\section*{Intermediate coupling in $p^2$: response of the fine-structure intervals}

\subsection*{Premises}

Two equivalent $p$ electrons move outside closed shells, as in Pb $6p^2$ or in a free Si or Ge atom of a process plasma. External fields and hyperfine interaction are absent. All orbitals share one normalised radial function $P(r)$, and the Hamiltonian is restricted to the 15 states of the configuration. Apart from a constant, it consists of the Coulomb repulsion and $\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$, with angular momenta in units of $\hbar$. Two energies fix the level spacings:
\begin{equation}
F_2=\frac{1}{25}\,\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{r_<^2}{r_>^3}\,P^2(r_1)P^2(r_2)\,dr_1\,dr_2,
\qquad
\zeta=\int_0^\infty\xi(r)P^2(r)\,dr .
\label{eq:par}
\end{equation}
Here $r_<$ and $r_>$ are the smaller and larger of $r_1,r_2$, and $\xi(r)$ is the radial spin--orbit function. Energies are counted from the monopole Slater integral $F_0$. We put $x=\zeta/F_2$ and take $x>0$ unless stated otherwise.

Let $E_J$ be the lowest level of total angular momentum $J$; it becomes ${}^3P_J$ as $\zeta\to0$. Define
\begin{equation}
\Delta_1=E_1-E_0,\qquad \Delta_2=E_2-E_1,\qquad \rho=\Delta_2/\Delta_1 .
\end{equation}
The Land\'e interval rule, $E_J-E_{J-1}\propto J$, means $\rho=2$.

\subsection*{Result}

In the bases $({}^3P_0,{}^1S_0)$, $({}^3P_1)$ and $({}^3P_2,{}^1D_2)$, with phases that make the off-diagonal elements positive, the Hamiltonian has the blocks
\begin{equation}
H_0=\begin{pmatrix}-5F_2-\zeta&\sqrt2\,\zeta\\ \sqrt2\,\zeta&10F_2\end{pmatrix},\quad
H_1=-5F_2-\frac{\zeta}{2},\quad
H_2=\begin{pmatrix}-5F_2+\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&F_2\end{pmatrix}.
\label{eq:blocks}
\end{equation}
The intervals are
\begin{equation}
\Delta_1=\frac{F_2}{2}\,(S_0-15),\qquad
\Delta_2=\frac{F_2}{2}\left(6+\frac{3x}{2}-S_2\right),
\label{eq:int}
\end{equation}
where
\begin{equation}
S_0=\sqrt{(15+x)^2+8x^2},\qquad S_2=\sqrt{(6-x/2)^2+2x^2}.
\end{equation}
The ratio $\rho$ falls monotonically from 2 in the $LS$ limit to 0 in the $jj$ limit:
\begin{equation}
\rho=2\left[1-\frac{7\zeta}{20F_2}+O(x^2)\right]\quad(x\to0),\qquad
\rho\simeq\frac{8F_2}{3\zeta}\quad(x\to\infty).
\label{eq:lim}
\end{equation}
The singlet weights in the levels $E_0$ and $E_2$ are
\begin{equation}
w_0=\frac12\left(1-\frac{15+x}{S_0}\right),\qquad
w_2=\frac12\left(1-\frac{6-x/2}{S_2}\right).
\label{eq:w}
\end{equation}
They determine the response to changes of the parameters. With $u=15F_2w_0/\Delta_1$ and $v=6F_2w_2/\Delta_2$, which obey $u>0$ and $0<v<1$,
\begin{equation}
\begin{aligned}
d\ln\Delta_1&=(1+u)\,d\ln\zeta-u\,d\ln F_2,\\
d\ln\Delta_2&=(1-v)\,d\ln\zeta+v\,d\ln F_2,\\
d\ln\rho&=-(u+v)\,(d\ln\zeta-d\ln F_2).
\end{aligned}
\label{eq:resp}
\end{equation}

\subsection*{Question}

A model atom of the Pb $6p^2$ kind has the assumed parameters $F_2=0.1$~eV and $\zeta=0.8$~eV. All numbers below belong to this model. How do $\Delta_1$, $\Delta_2$ and $\rho$ respond to each of the following changes, with $k=1.1$?

(a) $\zeta$ is multiplied by $k$. (b) $F_2$ is multiplied by $k$. (c) Both are multiplied by $k$. (d) The orbital contracts, $P(r)\to k^{1/2}P(kr)$, in a fixed spin--orbit function assumed to be $\xi\propto r^{-3}$. (e) The shell is filled to $p^4$ at unchanged $F_2$ and $\zeta$.

\subsection*{Prediction by reasoning}

Mixing with a singlet pushes ${}^3P_0$ and ${}^3P_2$ down, while ${}^3P_1$ has no partner and keeps its first-order energy. The push on $J=0$ adds to $\Delta_1$, and the push on $J=2$ subtracts from $\Delta_2$. Both lower $\rho$.

(a) First-order splitting alone would widen both intervals in proportion to $\zeta$. The growing pushes make $\Delta_1$ rise faster than this, with exponent $1+u$, and $\Delta_2$ more slowly, with exponent $1-v$. The ratio falls.

(b) The singlets move away and both pushes weaken, so $E_0$ and $E_2$ rise relative to $E_1$. Hence $\Delta_1$ shrinks with exponent $-u$, $\Delta_2$ grows with exponent $v$, and $\rho$ moves towards 2.

(c) The whole Hamiltonian is multiplied by $k$. Both intervals scale with it, while the weights and $\rho$ stay fixed.

(d) Substituting $r\to r/k$ in Eq.~\eqref{eq:par} gives $F_2\to kF_2$ and $\zeta\to k^3\zeta$, so $x\to k^2x$. The intervals grow with exponents $3+2u$ and $3-2v$, and $\rho$ falls with exponent $-2(u+v)$. The atom moves towards $jj$ coupling although the repulsion has increased.

(e) By the particle--hole theorem, $p^4$ has the electrostatic term separations of $p^2$ and the opposite sign of the spin--orbit interaction. Equation~\eqref{eq:int} therefore holds with $x\to-x$. The first-order triplet is inverted, but the mixing still pushes $J=0$ and $J=2$ down. Thus $\Delta_2$ is negative, whereas in $\Delta_1$ the inversion and the push compete. The push wins for $|x|>10/3$, as proved below, and the model should then have $\Delta_1>0$ and $\rho<0$.

\subsection*{Calculation}

The unchanged model has $x=8.0$, $\Delta_1=0.863$~eV, $\Delta_2=0.326$~eV and $\rho=0.377$. Its singlet weights are $w_0=0.144$ and $w_2=0.413$, which give $u=0.249$ and $v=0.761$.

Holding $u$ and $v$ at these values turns Eq.~\eqref{eq:resp} into power laws: each quantity is multiplied by $k$ raised to its exponent. The table gives the resulting estimates beside the values recalculated from Eq.~\eqref{eq:int}, all as changes in per cent.

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
 & \multicolumn{2}{c}{$\Delta_1$} & \multicolumn{2}{c}{$\Delta_2$} & \multicolumn{2}{c}{$\rho$}\\
Change & estimate & recalc. & estimate & recalc. & estimate & recalc.\\
\hline
(a) $\zeta$ & $12.6$ & $12.6$ & $2.3$ & $2.2$ & $-9.2$ & $-9.2$\\
(b) $F_2$ & $-2.3$ & $-2.4$ & $7.5$ & $7.4$ & $10.1$ & $10.0$\\
(c) both & $10.0$ & $10.0$ & $10.0$ & $10.0$ & $0$ & $0$\\
(d) contraction & $39.6$ & $39.3$ & $15.1$ & $14.6$ & $-17.5$ & $-17.7$\\
\hline
\end{tabular}
\end{center}

The signs are those predicted, and each estimate lies within one percentage point of the recalculated value. Since $v>1/2$, the interval $\Delta_2$ of this model responds more strongly to the repulsion than to the spin--orbit parameter.

Compared with the Land\'e value 2 and the $jj$ asymptote $8/(3x)$, the full ratio $\rho$ of $p^2$ from Eq.~\eqref{eq:int} stays near the first at small $x$ and joins the second at large $x$, as the figure shows. On the logarithmic axes its slope is $-(u+v)$, which passes from 0 in the $LS$ limit to $-1$ in the $jj$ limit. The model atom at $x=8.0$, where the slope is $-1.01$, lies on the $jj$ side; changes (a) and (d) move it to the right along the curve, (b) moves it to the left, and (c) leaves it in place.

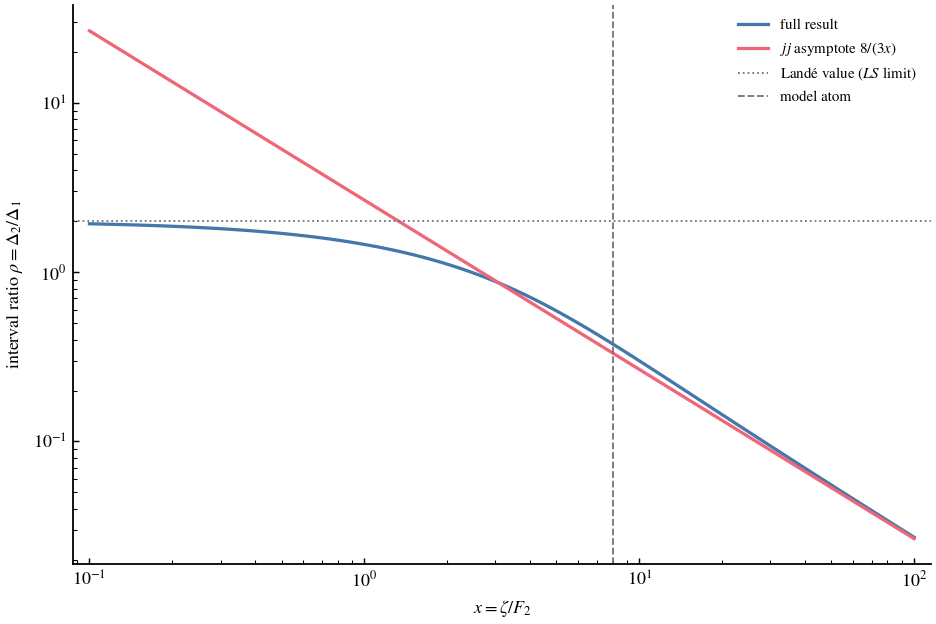

For change (e), Eq.~\eqref{eq:int} gives $\Delta_1=0.434$~eV, $\Delta_2=-1.05$~eV and $\rho=-2.43$. In order of rising energy the three levels have $J=2,0,1$, instead of the order $2,1,0$ of an inverted Land\'e triplet.

\subsection*{Proof}

\emph{Matrices.} The Pauli principle allows the terms ${}^1S$, ${}^3P$ and ${}^1D$. The repulsion is diagonal in them, and its quadrupole part is
\begin{equation}
E(L)=30\,(-1)^L\begin{Bmatrix}1&1&L\\1&1&2\end{Bmatrix}F_2
=10F_2,\ -5F_2,\ F_2\qquad(L=0,1,2).
\end{equation}
The spin--orbit operator is diagonal in $jj$ coupling, where an electron contributes $-\zeta$ for $j=1/2$ and $\zeta/2$ for $j=3/2$. The allowed pairs $(j_1,j_2)$ are $(1/2,1/2)$ with $J=0$, $(1/2,3/2)$ with $J=1,2$, and $(3/2,3/2)$ with $J=0,2$. Its eigenvalues are therefore $-2\zeta$ and $\zeta$ for $J=0$, $-\zeta/2$ for $J=1$, and $-\zeta/2$ and $\zeta$ for $J=2$.

Being a vector in spin space, the operator has zero expectation value in a singlet. In each $2\times2$ block of the $LS$ basis its triplet element thus equals its trace, $-\zeta$ for $J=0$ and $\zeta/2$ for $J=2$. The squared off-diagonal element equals minus its determinant, $2\zeta^2$ and $\zeta^2/2$ respectively. This proves Eq.~\eqref{eq:blocks}.

\emph{Intervals.} The eigenvalues of $H_0$ and $H_2$ are
\begin{equation}
E_0^{\pm}=\frac{F_2}{2}\,(5-x\pm S_0),\qquad
E_2^{\pm}=\frac{F_2}{2}\left(-4+\frac x2\pm S_2\right).
\end{equation}
The lower roots, together with $E_1=H_1$, give Eq.~\eqref{eq:int}, and their eigenvectors give Eq.~\eqref{eq:w}. Rationalising,
\begin{equation}
\Delta_1=\frac{3F_2\,x(3x+10)}{2(S_0+15)},\qquad
\Delta_2=\frac{12F_2\,x}{6+3x/2+S_2}.
\end{equation}
Because $S_2^2=(3x/2-2)^2+32$, the second denominator exceeds 8 for either sign of $x$. Hence $\Delta_2$ has the sign of $x$, and $\Delta_1$ is negative for $-10/3<x<0$ and positive for $x>0$ or $x<-10/3$, as used in (e).

\emph{Limits.} For small $x$, $S_0=15+x+4x^2/15+O(x^3)$ and $S_2=6-x/2+x^2/6+O(x^3)$, so
\begin{equation}
\Delta_1=\frac{\zeta}{2}\left[1+\frac{4x}{15}+O(x^2)\right],\qquad
\Delta_2=\zeta\left[1-\frac{x}{12}+O(x^2)\right].
\end{equation}
The sum $4/15+1/12=7/20$ gives the first part of Eq.~\eqref{eq:lim}. For large $x$, $S_0=3x+5+O(1/x)$ and $S_2=3x/2-2+O(1/x)$. Then $\Delta_1\simeq3\zeta/2-5F_2$ and $\Delta_2\to4F_2$, which gives the second part.

\emph{Response.} The Hellmann--Feynman theorem applied to Eq.~\eqref{eq:blocks} yields
\begin{equation}
\frac{\partial E_0}{\partial F_2}=-5+15w_0,\qquad
\frac{\partial E_1}{\partial F_2}=-5,\qquad
\frac{\partial E_2}{\partial F_2}=-5+6w_2 .
\end{equation}
Hence $\partial\ln\Delta_1/\partial\ln F_2=-u$ and $\partial\ln\Delta_2/\partial\ln F_2=v$. Each interval is homogeneous of degree one in $(F_2,\zeta)$, so by Euler's theorem its two logarithmic derivatives add to 1. This proves Eq.~\eqref{eq:resp}.

For $x>0$ the weights and intervals are positive, so $u>0$ and $v>0$. Moreover,
\begin{equation}
\frac{\partial\Delta_2}{\partial\zeta}=\frac34\left(1-\frac{3x/2-2}{S_2}\right)>0,
\end{equation}
so $v<1$. Finally, $d\ln\rho/d\ln x=-(u+v)<0$: the ratio decreases monotonically and lies below the Land\'e value 2 for every $\zeta>0$.